# Activities in a binary melt from ion-current ratios

## Premises and notation

I want the activity of component A in a liquid alloy A–B from the currents of A⁺ and B⁺ ions that a mass spectrometer records in the vapour over a series of melts. I write $x=x_B$ for the mole fraction of B, so that $x_A=1-x$, and I work from five premises.

1. **Melt.** All melts are at one temperature $T$. The alloy is a single homogeneous liquid of known composition throughout $0\le x\le x_{\max}$. I treat its Gibbs energy as independent of pressure.

2. **Standard states.** The activity $a_i$ and the activity coefficient $g_i$ are defined by $\mu_i=\mu_i^\circ+RT\ln a_i$ and $a_i=g_ix_i$. Here $\mu_i^\circ$ is the chemical potential of pure liquid $i$ at $T$, so $g_A=1$ at $x=0$. If pure B is not liquid at $T$, I take pure liquid B as a hypothetical reference state. I take $\ln g_A$ and $\ln g_B$ to be continuously differentiable on the whole interval, including $x=0$.

3. **Vapour.** The melt sits in an isothermal cell with a small, thin-walled orifice. The vapour is an ideal mixture of A and B atoms in equilibrium with the melt. I take the loss through the orifice to disturb neither this equilibrium nor the composition. Atoms pass through the orifice and fly on without collisions.

4. **Ionisation.** Electrons of fixed energy cross the atomic beam, and I treat both beams as unattenuated. The current $I_i$ comes from singly charged ions of one isotope of element $i$. It is recorded linearly, without background or overlap with another species.

5. **Instrument.** Factors that act on both species alike may change from one melt to the next. The two currents of one melt are read under the same conditions, and the ratio of the species-specific factors is the same for all melts.

## Step 1: from partial pressure to ion current

Inside the cell, atoms of mass $m_i$ and partial pressure $p_i$ have the number density $n_i=p_i/k_BT$ and the Maxwell distribution

$$f_i(v)=n_i\left(\frac{b_i}{\pi}\right)^{3/2}e^{-b_iv^2},\qquad b_i=\frac{m_i}{2k_BT}.$$

The flux through the orifice is the integral of $f_i\,v\cos\theta$ over outward velocities, with $\theta$ measured from the normal. The integral of $\cos\theta$ over the hemisphere is $\pi$, so the number of atoms leaving per unit area and time is

$$Z_i=\pi\int_0^\infty v^3f_i\,dv=\frac{p_i}{\sqrt{2\pi m_ik_BT}}.\tag{1}$$

For the ion current I need the density of atoms in the path of the electrons. Let the orifice subtend a solid angle $\Omega$, taken to be the same at every point of the ionising region. By Liouville's theorem the distribution function is constant along a collisionless trajectory. In that region it therefore equals $f_i$ for directions within $\Omega$ and vanishes for the others, which gives the beam density

$$n_i^{\rm b}=\Omega\int_0^\infty v^2f_i\,dv=\frac{\Omega}{4\pi}\,\frac{p_i}{k_BT}.$$

The mass has dropped out, so each isotope has the same share of the beam density as of the density in the cell.

An electron that travels a length $\ell$ through the beam makes on average $\sigma_i\ell n_i^{\rm b}$ singly charged ions, where $\sigma_i$ is the cross-section for that process. A fraction $\phi_i$ of them belongs to the chosen isotope, and a fraction $\eta_i$ of those is recorded. With an electron current $I_e$,

$$I_i=\frac{K c_i\,p_i}{T},\qquad K=\frac{I_e\ell\,\Omega}{4\pi k_B},\qquad c_i=\sigma_i\phi_i\eta_i.\tag{2}$$

In the terms of premise 5, $K$ is the common factor that may vary, and $c_B/c_A$ is the ratio that stays fixed.

## Step 2: from ion currents to a ratio of activity coefficients

Let $p_i^\circ$ be the pressure at which the ideal gas of $i$ has the chemical potential $\mu_i^\circ$, that is, the vapour pressure of the standard state. At pressure $p_i$ the gas has the chemical potential $\mu_i^\circ+RT\ln(p_i/p_i^\circ)$. Equating this with the chemical potential in the melt gives

$$p_i=a_i\,p_i^\circ=g_ix_i\,p_i^\circ.\tag{3}$$

I insert (3) into (2) and divide the current of B by that of A. The factor $K/T$ cancels within each melt:

$$\frac{I_B}{I_A}=C\,\frac{g_Bx_B}{g_Ax_A},\qquad C=\frac{c_B\,p_B^\circ}{c_A\,p_A^\circ}.\tag{4}$$

The factor $C$ is independent of composition, because $c_B/c_A$ is fixed by premise 5 and the two standard pressures are fixed by the temperature. I now define a quantity made of the readings and the known composition,

$$Y\equiv\ln\frac{I_B}{I_A}-\ln\frac{x_B}{x_A}=\ln C+\ln\frac{g_B}{g_A}.\tag{5}$$

As $x\to0$, both $\ln(I_B/I_A)$ and $\ln(x_B/x_A)$ diverge. Their difference tends to $Y(0)=\ln[C\,g_B(0)]$, which is finite by premise 2. Differentiating (5) along the series of melts removes the unknown constant:

$$dY=d\ln g_B-d\ln g_A.\tag{6}$$

## Step 3: the Gibbs–Duhem relation

Equation (6) is one relation between two unknown differentials, and the extensivity of the Gibbs energy supplies a second. For amounts $N_A$ and $N_B$, the Gibbs energy $G$ is homogeneous of first degree, so Euler's theorem gives $G=N_A\mu_A+N_B\mu_B$. At fixed temperature, and with no pressure dependence, I also have $dG=\mu_A\,dN_A+\mu_B\,dN_B$. Subtracting this from the differential of the Euler form and dividing by $N_A+N_B$ leaves

$$x_A\,d\mu_A+x_B\,d\mu_B=0.$$

At fixed $T$, premise 2 gives $d\mu_i=RT\,(d\ln g_i+d\ln x_i)$. The terms in the mole fractions add up to zero, since $x_A\,d\ln x_A+x_B\,d\ln x_B=dx_A+dx_B=0$. Hence

$$x_A\,d\ln g_A+x_B\,d\ln g_B=0.\tag{7}$$

## Step 4: integration from pure A

From (6) I substitute $d\ln g_B=dY+d\ln g_A$ into (7). This gives $(x_A+x_B)\,d\ln g_A+x_B\,dY=0$, and the mole fractions add up to one, so

$$d\ln g_A=-x_B\,dY.$$

I start the integral at pure A, where $\ln g_A=0$. By premise 1 the whole path lies in one liquid phase, and by premise 2 the integrand $x\,dY/dx$ is continuous along it. The result is the Belton–Fruehan relation,

$$\boxed{\;\ln g_A(x_A)=-\int_{x_A=1}^{x_A}x_B\;d\!\left[\ln\frac{I_B}{I_A}-\ln\frac{x_B}{x_A}\right]\;}\tag{8}$$

It holds under premises 1 to 5 for $0\le x_B\le x_{\max}$, and the activity follows as $a_A=x_Ag_A$. Its right-hand side requires no value for the cross-sections, the detection efficiencies, the geometry or the standard vapour pressures.

Integrating by parts, with $u$ as the running mole fraction of B, I get a form without derivatives of the readings. The boundary term at $u=0$ vanishes because $Y(0)$ is finite:

$$\ln g_A(x)=-x\,Y(x)+\int_0^xY(u)\,du=\int_0^x\bigl[Y(u)-Y(x)\bigr]\,du.\tag{9}$$

Thus $\ln g_A$ is the signed area between the curve $Y(u)$ and the horizontal line through its end point.

## Consequences

**A factor in the current ratio.** Suppose the recorded ratio carries an extra factor $e^{\delta(x)}$, so that $Y$ is replaced by $Y+\delta$. Equation (9) is linear in $Y$, and the inferred $\ln g_A$ changes by

$$\Delta(x)=\int_0^x\bigl[\delta(u)-\delta(x)\bigr]\,du.\tag{10}$$

For constant $\delta$ the integrand vanishes, so a constant instrument factor of any size cancels. A drift $\delta=\varepsilon x$, which violates premise 5, leaves $\Delta=-\varepsilon x^2/2$. If $|\delta|\le\delta_0$ along the path, the integrand is at most $2\delta_0$ in magnitude, and $|\Delta|\le2x\delta_0$.

**The second component.** I subtract (5) at $x=0$ from (5) at $x$ and use $g_A(0)=1$:

$$\ln\frac{g_B(x)}{g_B(0)}=Y(x)-Y(0)+\ln g_A(x).\tag{11}$$

For $x_{\max}<1$ this fixes $g_B$ up to a constant factor. That factor remains open, because multiplying $g_B$ by a constant and dividing $C$ by the same constant changes neither (4) nor (7).

If the liquid range reaches $x=1$, the condition $g_B(1)=1$ fixes the factor. Equation (5) then gives $Y(1)=\ln C-\ln g_A(1)$, while (9) gives $\ln g_A(1)=-Y(1)+\int_0^1Y\,du$. Together they yield

$$\ln C=\int_0^1Y(u)\,du,$$

and (5) gives $\ln g_B=Y-\ln C+\ln g_A$ at every composition.

## Evaluation from a finite set of melts

I take readings $Y_k$ at the equally spaced compositions $x_k=kh$, with $k=1,2,\dots$ Pure A gives no B current, so I obtain $Y_0$ by extrapolating the parabola through the first three points. The third difference of a parabola vanishes, which gives

$$Y_0=3Y_1-3Y_2+Y_3.\tag{12}$$

Joining neighbouring points by straight lines turns (8) into the sum

$$S_n=-\sum_{k=1}^{n}\frac{x_{k-1}+x_k}{2}\,\bigl(Y_k-Y_{k-1}\bigr).\tag{13}$$

The weights in (12) add up to one, so a constant added to all readings is added to $Y_0$ as well. It then drops out of every difference in (13), and the sum shares the invariance of the integral.

For a quadratic $Y(x)$ I can give the error of the sum in closed form. In that case (12) returns $Y(0)$, and on each interval the chord exceeds the curve by $\tfrac12Y''(u-x_{k-1})(x_k-u)$, whose integral is $Y''h^3/12$. The chords meet the curve at the nodes, so the term $-xY(x)$ in (9) is unchanged. Adding the $n$ intervals gives

$$S_n-\ln g_A(x_n)=\frac{x_nh^2\,Y''}{12}.\tag{14}$$

## Illustration: a model Fe–Cr melt at 1900 K

I take A = Fe and B = Cr, generate ion currents from a model with known activities, and recover $g_{\rm Fe}$ from those currents. All results below belong to this model. I assume a single liquid up to a chromium fraction $x_{\max}$ of 0.4, with the molar excess Gibbs energy

$$G^E=x(1-x)\bigl[L_0+L_1(1-2x)\bigr]$$

and the assumed parameters $L_0$ = −4 kJ/mol and $L_1$ = −1 kJ/mol.

Differentiating $(N_A+N_B)\,G^E$ with respect to each amount gives $RT\ln g_{\rm Fe}=G^E-x\,dG^E/dx$ and $RT\ln g_{\rm Cr}=G^E+(1-x)\,dG^E/dx$. Written out, these are

$$\begin{aligned}RT\ln g_{\rm Fe}&=x^2\bigl[L_0+L_1(3-4x)\bigr],\\ RT\ln g_{\rm Cr}&=(1-x)^2\bigl[L_0+L_1(1-4x)\bigr].\end{aligned}\tag{15}$$

By (5), the readings then follow

$$Y=\ln C+\frac{L_0(1-2x)+L_1(1-6x+6x^2)}{RT},$$

a parabola with $Y''=12L_1/RT$.

I assume standard vapour pressures of 10 Pa for Fe and 40 Pa for Cr, and an assumed sensitivity ratio $c_{\rm Cr}/c_{\rm Fe}$ of 0.8. These make $C$ = 3.2. I use four melts with the spacing $h$ = 0.1 and let the common factor $K$ differ among them. To specify it I use $I^*=Kc_{\rm Fe}p_{\rm Fe}^\circ/T$, the current that pure Fe would give in the same run, with the assumed values 100, 80, 120 and 90 in one arbitrary current unit. Equations (2) and (3) give the readings

$$I_{\rm Fe}=I^*a_{\rm Fe},\qquad I_{\rm Cr}=I^*C\,a_{\rm Cr}.$$

I form $Y_k$ from the two currents and the composition, extrapolate to $Y_0$ by (12), and evaluate (13). The last column is the model's own value from (15).

| $k$ | $x_{\rm Cr}$ | $I_{\rm Fe}$ | $I_{\rm Cr}$ | $Y_k$ | $S_k$ | $\ln g_{\rm Fe}$ |
|---|---|---|---|---|---|---|
| 0 | 0 | – | – | 0.84664 | 0 | 0 |
| 1 | 0.1 | 89.625 | 25.277 | 0.93147 | -0.00424 | -0.00418 |
| 2 | 0.2 | 63.003 | 43.189 | 1.00870 | -0.01583 | -0.01570 |
| 3 | 0.3 | 81.270 | 102.391 | 1.07833 | -0.03323 | -0.03304 |
| 4 | 0.4 | 51.126 | 106.611 | 1.14036 | -0.05495 | -0.05469 |

The Fe current rises from the second melt to the third although the Fe activity falls, because $K$ has changed. This change is absent from $Y$, which increases from each melt to the next and so makes every $S_k$ with $k\ge1$ negative.

Step 4 expresses $\ln g_{\rm Fe}$ as the signed area (9), which I show for the model melt at 1900 K by plotting $Y(x)$ with the four readings and the extrapolated $Y_0$. The curve lies below the horizontal line through its end point, so the area between them counts as negative and gives $\ln g_{\rm Fe}$ = -0.05469 at $x_4$ = 0.4. A constant factor in the current ratio would shift the curve and the line alike and leave this area unchanged.

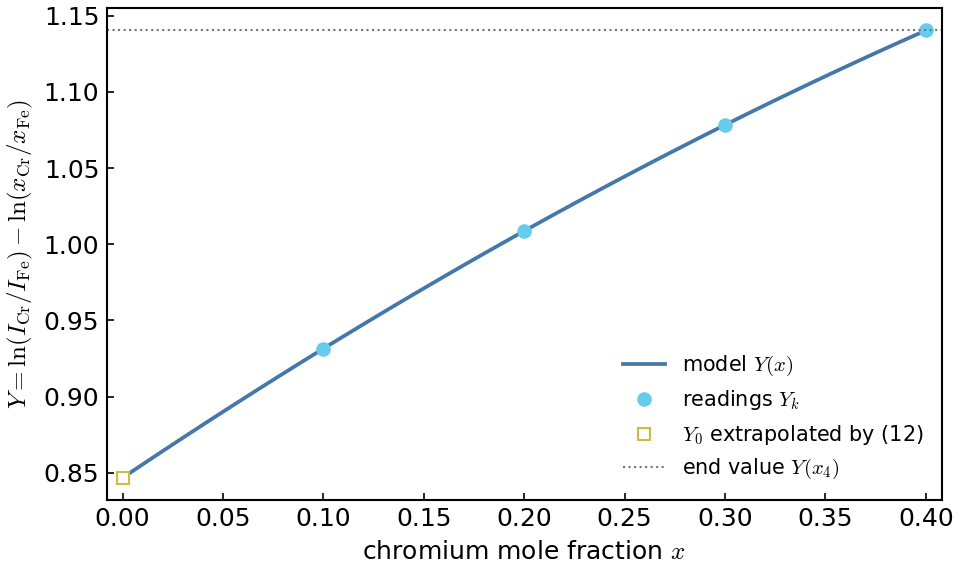

At the last composition the sum differs from the model value by −2.53 × 10⁻⁴. Equation (14) predicts $x_4h^2L_1/RT$ = −2.53 × 10⁻⁴, so the difference is the error of the straight-line interpolation. If I multiply all four Cr currents by 10, each $Y_k$ rises by $\ln10$ and the sum is again -0.05495. Equation (11), with $S_4$ in place of $\ln g_{\rm Fe}$, gives $g_{\rm Cr}(x_4)/g_{\rm Cr}(0)$ = 1.270, against 1.270 from (15).

For the model melt with a chromium fraction of 0.4 at 1900 K, the ion-current ratios thus give $g_{\rm Fe}$ = 0.947 and $a_{\rm Fe}$ = 0.568. With the assumed standard pressure, (3) turns this activity into an Fe partial pressure of 5.68 Pa. Giving all Fe atoms the mass 55.85 amu, I find from (1) that they leave through the orifice at a flux of 4.59 × 10²² m⁻² s⁻¹.